\section*{How trapped gas limits the filling of an annular polymer liner}

An annular trench in a silicon wafer has inner radius $a$, gap $w$, depth $H$, vertical walls and a closed floor. A liquid photosensitive polymer covers its mouth and traps the gas inside. The polymer wets the walls and is drawn downward, while the gas beneath it is compressed. The problems below find the depth at which the two effects balance.

The premises are these.
\begin{itemize}
\item The uncured polymer is an incompressible liquid without yield stress. Its surface tension is $\gamma$, and its contact angle $\theta$, measured through the liquid, is the same on both walls, with $0\le\theta<\pi/2$.
\item The gas is ideal and stays at constant temperature. None of it dissolves or escapes, and the polymer adds no vapour to it.
\item Gravity is left out, so the pressure in the polymer at rest is uniform.
\item The polymer above the trench is a wide, flat film that supplies all the liquid needed. At rest, the polymer therefore has the pressure of the chamber.
\item At the moment of sealing, the gas fills the whole trench volume at pressure $p_0$. The chamber stays at $p_0$ unless a problem says otherwise.
\end{itemize}

Depth is counted downward from the mouth. Because the meniscus is curved, the filled depth $x$ is defined as a mean: the polymer volume in the trench divided by the cross-section of the gap. The filled fraction is $f=x/H$.

\subsection*{Problem 1: the pull of the walls}

Find the pressure difference $P_c=p_g-p_L$ between the gas below the meniscus and the polymer above it, when the meniscus is at rest.

\textbf{Pause and predict.} The inner wall is convex and the outer wall is concave. Will the radius $a$ appear in the answer?

\textbf{Solution.} Take the meniscus as a massless surface and add the vertical forces on it. The two pressures act on its projected area, which is the cross-section of the gap:
\begin{equation}
A=\pi\left[(a+w)^2-a^2\right]=\pi w(2a+w).
\end{equation}
The surface ends at two contact circles of total length
\begin{equation}
\ell=2\pi a+2\pi(a+w)=2\pi(2a+w).
\end{equation}
At each circle the liquid meets the wall at the angle $\theta$, so the meniscus rises from the wall toward the middle of the gap. The wall pulls the edge of the meniscus downward with the force $\gamma\cos\theta$ per unit length. With downward forces positive, equilibrium requires
\begin{equation}
(p_L-p_g)A+\gamma\ell\cos\theta=0 .
\end{equation}
Hence
\begin{equation}
P_c=p_g-p_L=\frac{\gamma\ell\cos\theta}{A}=\frac{2\gamma\cos\theta}{w}.
\end{equation}
The factor $2a+w$ stands in both $\ell$ and $A$ and cancels. The radius does not appear, and this step has not required a gap that is narrow compared with $a$.

\subsection*{Problem 2: room for the meniscus}

From here on, the meniscus is taken to touch both walls but not the floor, and to lie wholly below the mouth. For $w\ll a$, treat the gap as a slot between flat walls. Find how far the contact lines lie below the mean depth $x$, and how far the crest of the meniscus lies above it.

\textbf{Pause and predict.} Which part of the polymer would reach the floor first: the part at the walls or the part in the middle?

\textbf{Solution.} The pressure difference is uniform, so the meniscus in a flat slot has constant curvature and is a circular arc. Let $u$ be the distance from the middle of the gap and $y$ the height above the contact lines. An arc of radius $R$ that meets both walls at the angle $\theta$ is
\begin{equation}
y(u)=\sqrt{R^2-u^2}-R\sin\theta,\qquad R=\frac{w}{2\cos\theta}.
\end{equation}
The Young--Laplace law gives the pressure difference $\gamma/R=2\gamma\cos\theta/w$, in agreement with Problem 1.

The mean height of the arc above the contact lines is
\begin{equation}
\delta=\frac1w\int_{-w/2}^{w/2}y\,du
=\frac{w}{4\cos^2\theta}\left(\frac{\pi}{2}-\theta-\sin\theta\cos\theta\right).
\end{equation}
The crest stands at the height
\begin{equation}
s=y(0)=\frac{w(1-\sin\theta)}{2\cos\theta}
\end{equation}
above the contact lines. The contact lines therefore lie at depth $x+\delta$ and the crest at depth $x-(s-\delta)$. The polymer at the walls leads. The meniscus has room when
\begin{equation}
H-x>\delta\qquad\text{and}\qquad x>s-\delta .
\end{equation}
These two conditions accompany every filled depth found below.

\subsection*{Problem 3: the gas pushes back}

Express the gas pressure through $f$, and find the fraction at which the polymer can rest.

\textbf{Pause and predict.} Suppose the polymer has filled half the depth. By what factor has the gas pressure risen? Then decide whether a deeper trench would be filled to a larger fraction.

\textbf{Solution.} The gas volume falls from $AH$ to $A(H-x)$. By Boyle's law for a fixed amount of ideal gas at constant temperature,
\begin{equation}
p_g=p_0\,\frac{H}{H-x}=\frac{p_0}{1-f}.
\end{equation}
At half depth the pressure has doubled.

The polymer at rest has the chamber pressure, $p_L=p_0$. Problem 1 then requires $p_g=p_0+P_c$, so
\begin{equation}
\frac{p_0}{1-f}=p_0+P_c .
\end{equation}
Solving for the unfilled part gives $1-f=p_0/(p_0+P_c)$, and therefore
\begin{equation}
f=\frac{P_c}{p_0+P_c},\qquad P_c=\frac{2\gamma\cos\theta}{w}.
\end{equation}
The depth $H$ has dropped out. A deeper trench takes in more polymer, but its filled fraction is the same.

\subsection*{Problem 4: is it a stable stop?}

A balance of forces can be stable or unstable. Find the free energy of the system as a function of $f$ and decide which case applies.

\textbf{Pause and predict.} Imagine the meniscus pushed slightly below its rest position. Which of the three pressures $p_g$, $p_0$ and $P_c$ changes, and which way does the change drive the meniscus?

\textbf{Solution.} Let a fully formed meniscus move down by $dx$ without changing its shape. Three energies change.
\begin{itemize}
\item The gas is compressed at constant temperature, and its free energy rises by $p_gA\,dx$.
\item The chamber pressure does work on the polymer film, which contributes $-p_0A\,dx$.
\item Wall in contact with gas becomes wall in contact with polymer. By Young's equation this contributes $-\gamma\cos\theta\,\ell\,dx=-P_cA\,dx$.
\end{itemize}
Let $\Phi$ be the sum of these energies divided by the trench volume $AH$. With $dx=H\,df$,
\begin{equation}
\frac{d\Phi}{df}=\frac{p_0}{1-f}-(p_0+P_c).
\end{equation}
Choosing the constant of integration so that $\Phi(0)=0$ gives
\begin{equation}
\Phi(f)=-p_0\ln(1-f)-(p_0+P_c)f .
\end{equation}
The slope vanishes at $f=P_c/(p_0+P_c)$, which is the result of Problem 3 reached by a second route. The second derivative is
\begin{equation}
\frac{d^2\Phi}{df^2}=\frac{p_0}{(1-f)^2}>0\qquad(0\le f<1).
\end{equation}
The rest position is thus the single minimum of $\Phi$, and it is stable. A push downward raises $p_g$ while $p_0$ and $P_c$ stay fixed, so the gas drives the meniscus back up. A push upward lowers $p_g$, and the walls draw the polymer down again.

\subsection*{Problem 5: two ways to fill deeper}

(a) With $\gamma$ and $\theta$ fixed, compare halving the gap with halving the sealing pressure.

(b) After sealing at $p_0$, the chamber is brought to a higher pressure $p_1$ while the polymer is still liquid. Find the new filled fraction.

(c) Find the sealing pressure that leads to a chosen fraction $f_t$ after the change to $p_1$.

\textbf{Pause and predict.} For part (b), decide which $p_0$ in the balance of Problem 3 must be replaced by $p_1$, and which must stay.

\textbf{Solution.} (a) Divide the numerator and denominator of the result by $P_c$:
\begin{equation}
f=\frac{1}{1+p_0/P_c}=\frac{1}{1+\dfrac{p_0w}{2\gamma\cos\theta}} .
\end{equation}
The gap and the sealing pressure enter through their product $p_0w$. Halving either one gives the same filled fraction.

(b) The amount of trapped gas was fixed at sealing, so $p_g=p_0/(1-f)$ keeps its $p_0$. The polymer now has the pressure $p_L=p_1$. The balance becomes
\begin{equation}
\frac{p_0}{1-f}=p_1+P_c,
\end{equation}
with the solution
\begin{equation}
f=1-\frac{p_0}{p_1+P_c}.
\end{equation}
For $p_1=p_0$ this returns the result of Problem 3. Its derivative with respect to $p_1$ is $p_0/(p_1+P_c)^2$, which is positive, so raising the chamber pressure drives the polymer deeper.

(c) Solving the same balance for the sealing pressure gives
\begin{equation}
p_0=(1-f_t)(p_1+P_c).
\end{equation}

\subsection*{Problem 6: a photosensitive polymer in a narrow gap}

A photosensitive polymer seals an annular trench with a gap of 2 $\mu$m at 50 kPa. The model polymer has an assumed surface tension of 30 mN/m and an assumed contact angle of 30 degrees. The trench has an assumed depth of 20 $\mu$m and an assumed inner radius of 50 $\mu$m.

(a) Where does the polymer stop if the chamber stays at the sealing pressure?

(b) Where does it stop if the chamber is then raised to 100 kPa?

(c) Which sealing pressure gives a filled fraction of 0.8 after the rise to 100 kPa?

\textbf{Pause and predict.} Before calculating, decide whether the polymer in part (a) passes the middle of the trench. The comparison to make is between $P_c$ and $p_0$, because $f>1/2$ requires $P_c>p_0$.

\textbf{Solution.} (a) The capillary pressure is
\begin{equation}
P_c=\frac{2\gamma\cos\theta}{w}=26.0\ \mathrm{kPa}.
\end{equation}
This is smaller than the sealing pressure, so the polymer stops above the middle. The filled fraction is
\begin{equation}
f=\frac{P_c}{p_0+P_c}=0.342.
\end{equation}
The mean filled depth is 6.84 $\mu$m, and a gas column of mean height 13.2 $\mu$m remains below it. As a check, Boyle's law gives a gas pressure $p_0/(1-f)$ of 76.0 kPa, which equals $p_0+P_c$.

(b) The amount of gas is unchanged, while the polymer pressure rises to $p_1$:
\begin{equation}
f=1-\frac{p_0}{p_1+P_c}=0.603.
\end{equation}
The polymer now passes the middle, and the gas column shrinks to a mean height of 7.94 $\mu$m.

(c) The required sealing pressure is
\begin{equation}
p_0=(1-f_t)(p_1+P_c)=25.2\ \mathrm{kPa}.
\end{equation}

The three cases compare as follows.

\begin{center}
\begin{tabular}{lccc}
Case & Sealing pressure (kPa) & Final chamber pressure (kPa) & Filled fraction\\
\hline
(a) & 50 & 50 & 0.342\\
(b) & 50 & 100 & 0.603\\
(c) & 25.2 & 100 & 0.8
\end{tabular}
\end{center}

It remains to check the room for the meniscus. The ratio $w/a$ is 0.0400, and the gap is treated as a flat slot. Problem 2 then puts the contact lines 0.409 $\mu$m below the mean depth and the crest 0.168 $\mu$m above it. The shortest gas column, in case (c), has a mean height of 4 $\mu$m, which exceeds the first distance. The smallest filled depth, in case (a), exceeds the second. In all three cases the meniscus lies inside the gap and clear of the floor.

For this model polymer, sealing and holding at 50 kPa leaves the fraction 0.658 of the trench depth filled with gas.

Raising the chamber pressure after sealing drives the polymer deeper at every sealing pressure below $p_1$, and the advantage disappears where the two curves meet, at $p_0=p_1$. The curves give the filled fraction $f$ against the sealing pressure $p_0$, for a chamber that stays at $p_0$ and for one raised to $p_1=$ 100 kPa; the points mark the three cases of the table. The gap is held at 2 $\mu$m, the surface tension at 30 mN/m and the contact angle at 30 degrees.

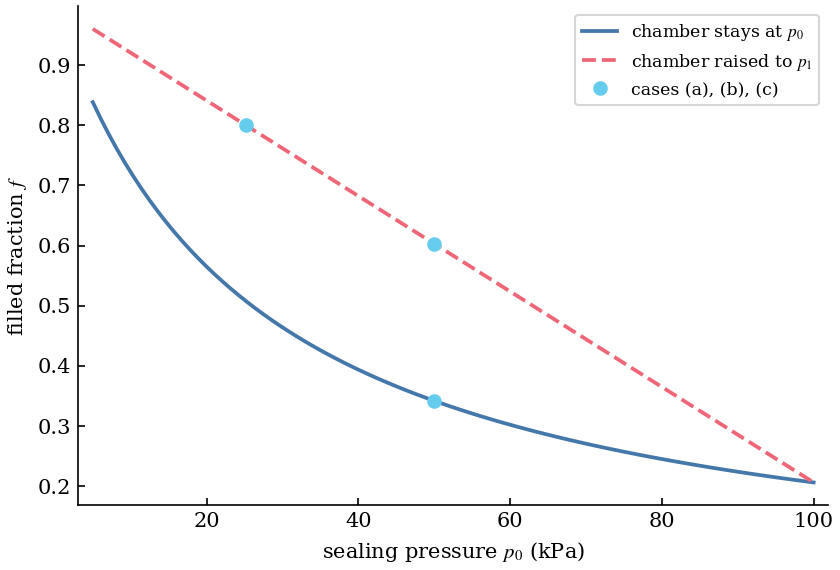

